Dear Martin,

An empty interface-trap layer pulls the boron concentration at the silicon surface to zero the moment trapping begins, even though the silicon was uniformly doped an instant before. Below are a wrong calculation that misses this, the balance that exposes it, and the repair.

THE MODEL

Let x be the distance into the silicon from the oxide interface at x = 0, C(x,t) the boron concentration and N(t) the trapped boron per unit area. The silicon fills x > 0, the diffusivity D is constant, and the oxide lets no boron through. The boron is dilute, so that trapping is linear, and exchange with the traps is fast enough to keep local equilibrium:

   ∂C/∂t = D ∂²C/∂x²,   x > 0                  (1)
   N(t) = b C(0,t),   t > 0                    (2)
   dN/dt = D ∂C/∂x at x = 0                    (3)

The length b is the thickness of silicon that holds as much boron as the layer when both have the same C. A positive gradient at the surface carries boron into the layer. At the start C = C0 for x > 0, and the traps are empty. Boron reaches them by diffusion, with no instantaneous dose, so N(0+) = 0.

For the numbers I take b = 5 nm, an assumed D = 10⁻¹⁵ cm²/s and an assumed C0 = 10¹⁷ cm⁻³. The numerical results belong to this model of a boron-doped silicon-oxide interface.

THE WRONG ATTEMPT (its result is false)

Use the Laplace transform ĉ(x,p) = ∫₀^∞ exp(−pt) C(x,t) dt. The solution of (1) that stays bounded deep in the silicon is

   ĉ(x,p) = C0/p + A exp(−x√(p/D)).            (4)

Insert (2) into (3), which gives b dC(0,t)/dt = D ∂C/∂x at the surface. The silicon starts uniform, so set C(0,0+) = C0 and transform:

   b [p ĉ(0,p) − C0] = D ∂ĉ/∂x at x = 0.       (5, wrong)

With (4), the left side is bpA and the right side is −A√(Dp). Hence

   A [bp + √(Dp)] = 0.

The bracket is positive for p > 0, so A = 0. The attempt concludes that C(x,t) = C0 everywhere and N(t) = bC0 at every t > 0: the layer fills at once and the silicon profile stays flat.

THE SYMPTOM

Count the boron. Integrating (1) over the silicon and using (3) gives, for a layer that starts empty,

   N(t) = ∫₀^∞ [C0 − C(x,t)] dx.               (6)

Whatever the layer has gained, the silicon has lost. The wrong answer puts bC0 on the left and zero on the right. In our model it creates 5.00 × 10¹⁰ boron atoms per cm² from nothing. The flux gives the same warning: a flat profile delivers no boron, yet the layer is said to be full.

THE FAULTY LINE

Line (5) is at fault, through the value C0 inserted for C(0,0+). The initial condition C = C0 describes the silicon at x > 0. The surface value at t = 0+ is tied to the layer by (2):

   C(0,0+) = N(0+)/b = 0.

The two statements are compatible. At t = 0+ the profile has a step at the surface, and diffusion then spreads it.

THE MENDED DERIVATION

With the correct starting value, (5) becomes

   b p ĉ(0,p) = D ∂ĉ/∂x at x = 0.              (7)

Insert (4):

   bC0 + bpA = −A√(Dp),
   A = −bC0/[bp + √(Dp)] = −C0/[√p(√p + k)],   k = √D/b.

To invert this, consider w(t) = exp(k²t) erfc(k√t). It has w(0) = 1, and differentiation gives

   dw/dt = k²w − k/√(πt).

The transform of 1/√(πt) is 1/√p. Therefore pŵ − 1 = k²ŵ − k/√p, and for p > k²

   ŵ = (1 − k/√p)/(p − k²) = 1/[√p(√p + k)].

This is the function in A, so

   C(0,t) = C0 [1 − exp(Dt/b²) erfc(√(Dt)/b)],
   N(t) = bC0 [1 − exp(Dt/b²) erfc(√(Dt)/b)].  (8)

The full profile is C = C0(1 − v), with

   v(x,t) = exp(x/b + Dt/b²) erfc[x/(2√(Dt)) + √(Dt)/b].

To check it, write G = exp[−x²/(4Dt)]/√(πDt). Then

   ∂v/∂x = v/b − G,
   ∂v/∂t = Dv/b² − DG/b + xG/(2t).

A second derivative in x shows that D ∂²v/∂x² equals the last line, so (1) holds. At x = 0 the two derivatives satisfy b ∂v/∂t = D ∂v/∂x, which is the surface condition. At fixed x > 0 the argument of erfc grows without bound as t → 0, so v → 0 and the silicon starts at C0.

The boron count now closes. From the first derivative, v = b ∂v/∂x + bG, and the integral of G over x > 0 is 1. Thus

   ∫₀^∞ C0 v dx = bC0 [1 − v(0,t)] = N(t),

as (6) demands.

EARLY AND LATE FILLING

Put z = √(Dt)/b and W(z) = exp(z²) erfc(z), so that N = bC0[1 − W(z)]. An equivalent form is

   W(z) = (2/√π) ∫₀^∞ exp(−q² − 2zq) dq.

The integrand falls as z rises, so W decreases steadily from W(0) = 1. For small z, W = 1 − 2z/√π + ..., and

   N ≈ 2C0√(Dt/π)   when √(Dt) ≪ b.

The length b has cancelled: at leading order, early uptake tells you C0√D and nothing about the capacity of the layer. For large z, the substitution r = 2zq gives W → 1/(z√π), hence

   N ≈ bC0 [1 − b/√(πDt)]   when √(Dt) ≫ b.

The layer does approach bC0, the value that the wrong attempt assigned to it from the start. The remaining deficit decays as t^(−1/2).

Time t runs along the horizontal axis of the plot, which shows the trapped boron N(t) on logarithmic scales for b = 5 nm, D = 10⁻¹⁵ cm²/s and C0 = 10¹⁷ cm⁻³. The full result follows the early law while √(Dt) ≪ b, then bends below it and approaches from below the constant bC0 of the wrong attempt.

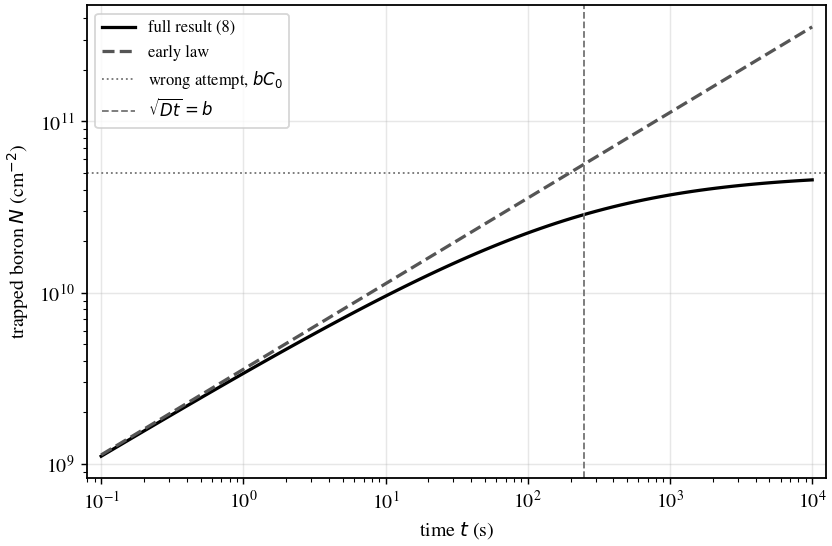

THE SIZE OF THE ERROR

The wrong answer exceeds the right one by bC0 W(z). The time scale b²/D is 250 s in our model. The right results, and the factor by which the wrong N is too large, are:

   t = 1 s:  C(0,t)/C0 = 0.0675,  N = 3.38 × 10⁹ cm⁻²,  factor 14.8
   t = 10 s:  C(0,t)/C0 = 0.191,  N = 9.55 × 10⁹ cm⁻²,  factor 5.24
   t = 100 s:  C(0,t)/C0 = 0.446,  N = 2.23 × 10¹⁰ cm⁻²,  factor 2.24
   t = 1000 s:  C(0,t)/C0 = 0.745,  N = 3.72 × 10¹⁰ cm⁻²,  factor 1.34

At 10 s the wrong N is too large by 4.05 × 10¹⁰ cm⁻². The excess falls to a tenth of bC0 at t = 7710 s. For comparison, the early law at 1 s gives N = 3.57 × 10⁹ cm⁻².

THE SAME SLIP IN A DIFFUSION SOLVER

Take nodes at x = jh, with j = 0, 1, 2, ... . Each interior node owns a cell of width h; the surface node owns half a cell and the trap layer. Conservation in space, with time left continuous, gives

   (b + h/2) dC₀/dt = D(C₁ − C₀)/h,
   h dCⱼ/dt = D(Cⱼ₊₁ − 2Cⱼ + Cⱼ₋₁)/h,   j ≥ 1.

Here Cⱼ with a subscript is a nodal value, while C0 remains the initial bulk concentration. If every node starts at C0, all differences vanish and the solver returns the wrong flat profile. The false boron is bC0 for any h, so refining the grid does not remove it.

A conservative start shares the boron of the first half-cell with the empty layer:

   (b + h/2) C₀(0) = (h/2) C0,
   C₀(0) = C0 h/(2b + h).

For a spacing h = 1 nm this is 0.0909 C0. It tends to zero as h → 0, in agreement with the continuous problem.

The grid error can be found in closed form. Try ĉⱼ = C0/p + A exp(−jθ). The interior equations require

   p = (2D/h²)(cosh θ − 1),   θ > 0,

and the surface equation with the conservative start gives

   A = −bC0/[bp + (D/h) sinh θ],
   (D/h) sinh θ = √(Dp) √[1 + ph²/(4D)].

Compared with the continuous A, the grid has added the last square root. At fixed p its departure from 1 begins at order h².

Setting the surface node to zero instead would discard the half-cell's boron, C0h/2. The numerator of A then becomes −(b + h/2)C0, so the amplitude is too large by the factor 1 + h/(2b), or 1.10 on this grid. That error is of first order in h. The zero surface value belongs to the continuous problem; on a grid, the boron balance fixes the starting value.

WHAT THE WRONG SOLUTION DESCRIBES

Suppose the layer begins with N(0+) = N0. The same steps give

   A = −(bC0 − N0)/[bp + √(Dp)],
   C(0,t) = C0 − (C0 − N0/b) W(√(Dt)/b).

For N0 = 0 this is (8). For N0 = bC0 it is the flat profile of the wrong attempt, which therefore solves the problem of a layer filled to equilibrium beforehand. The initial trap content decides between the two, and it has to be specified separately from the doping of the silicon.

Yours,
Clara